A depletion layer is as wide as it must be for its fixed charge to carry the band bending across it. With uniform acceptor density $N$, silicon permittivity $\varepsilon$, electron charge $q$ and total bending $\Phi$, in volts, two integrations of Poisson's equation give $w=\sqrt{2\varepsilon\Phi/qN}$. Primes mark the scaled transistor, so the shrink is

$$\frac{w}{w'}=\sqrt{\frac{N'}{N}\,\frac{\Phi}{\Phi'}}.$$

The doping is a free setting; the bending is only partly so. At the drain, $\Phi=\psi_b+V$: the built-in junction potential plus the supply. Under the gate, at the source end and at threshold, $\Phi=2\phi$, where $\phi$ is the Fermi potential of the body. It contains no supply voltage.

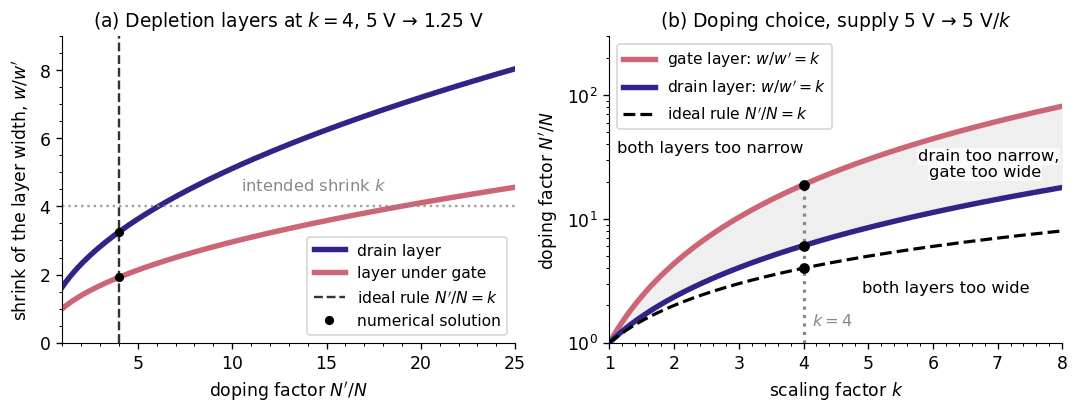

**Change the supply alone.** This is the left edge of panel (a), where $N'/N=1$. The salmon curve starts at 1, since nothing in $2\phi$ has changed. The dark blue curve starts higher. Square its starting height and you have the ratio of the drain bendings, which falls well short of the fourfold cut in supply. Setting that square equal to $(\psi_b+5)/(\psi_b+1.25)$ returns a $\psi_b$ of about one volt: the part of the drain bending that the supply cannot reach.

**Now raise the doping.** Both curves climb nearly as a square root, but not quite. At $N'/N=25$ a pure square root would take the salmon curve to 5; it ends near 4.6. The missing part is the growth of the Fermi potential, $\phi'=\phi+\theta\ln(N'/N)$, with $\theta=0.026$ V at 300 K. A factor of 25 raises $\phi$ from 0.417 to 0.500 V, so the bending $2\phi$ grows by a fifth and the shrink is $5/\sqrt{1.2}$. The same logarithm enters $\psi_b$, but is diluted there by the supply.

**Solve for the doping.** Requiring $w/w'=k$ turns the relation round:

$$\frac{N'}{N}=k^2\,\frac{\Phi'}{\Phi}.$$

In panel (a), this means following the dotted horizontal line to its crossing with each curve. The two crossing positions become the heights of the upper two dots at $k=4$ in panel (b).

The equation is implicit, because $\Phi'$ contains $\ln(N'/N)$, but simple iteration suffices. For the gate layer, start from $k^2=16$. The first pass gives 18.8, and the next changes this by less than 1%. Each pass reduces the error by roughly $\phi'/\theta$, nearly twentyfold, since the unknown returns only through a logarithm multiplied by a small thermal voltage.

**Sweep $k$.** For the drain, the solution separates into

$$\frac{N'}{N}=\frac{kV+k^2\psi_b'}{V+\psi_b}.$$

The first term belongs to the voltage that scales, the second to the voltage that does not. They become equal at $k=V/\psi_b'$, close to 5 for this 5 V starting point. There the dark blue curve in panel (b) already stands about 1.7 times above the dashed rule $N'/N=k$. The gate layer has only the quadratic part, enhanced by the logarithm, so its curve runs above $k^2$ throughout the shrink.

The original supply therefore sets the width of the grey band. A larger $V$ would pull the dark blue curve towards the dashed one; a smaller $V$ would lift it towards the salmon curve, which would itself stay put. The dashed rule is the limit in which the applied voltage dominates the built-in one. That limit is available to the drain layer, but not to the layer under the gate at threshold.

**Choose one doping.** Moving right in panel (a) is the same operation as moving up the line $k=4$ in panel (b). Below both solutions, both layers remain too wide; this is where the ideal rule lands. Try $N'/N=10$ instead: panel (a) gives shrinks of about 5 for the drain and 3 for the gate. One has overshot and the other undershot, which is precisely what the grey band means. Within it, extra doping improves the gate layer's match while worsening the drain's. A uniform body offers one setting for two conditions, and they agree only at $k=1$.

The curves assume layers fully emptied of holes, with sharp edges. The dots in panel (a) come from a finite-difference solution of Poisson's equation that includes mobile holes. They fall on the curves, so the mismatch between the layers is not a product of the sharp-edge approximation.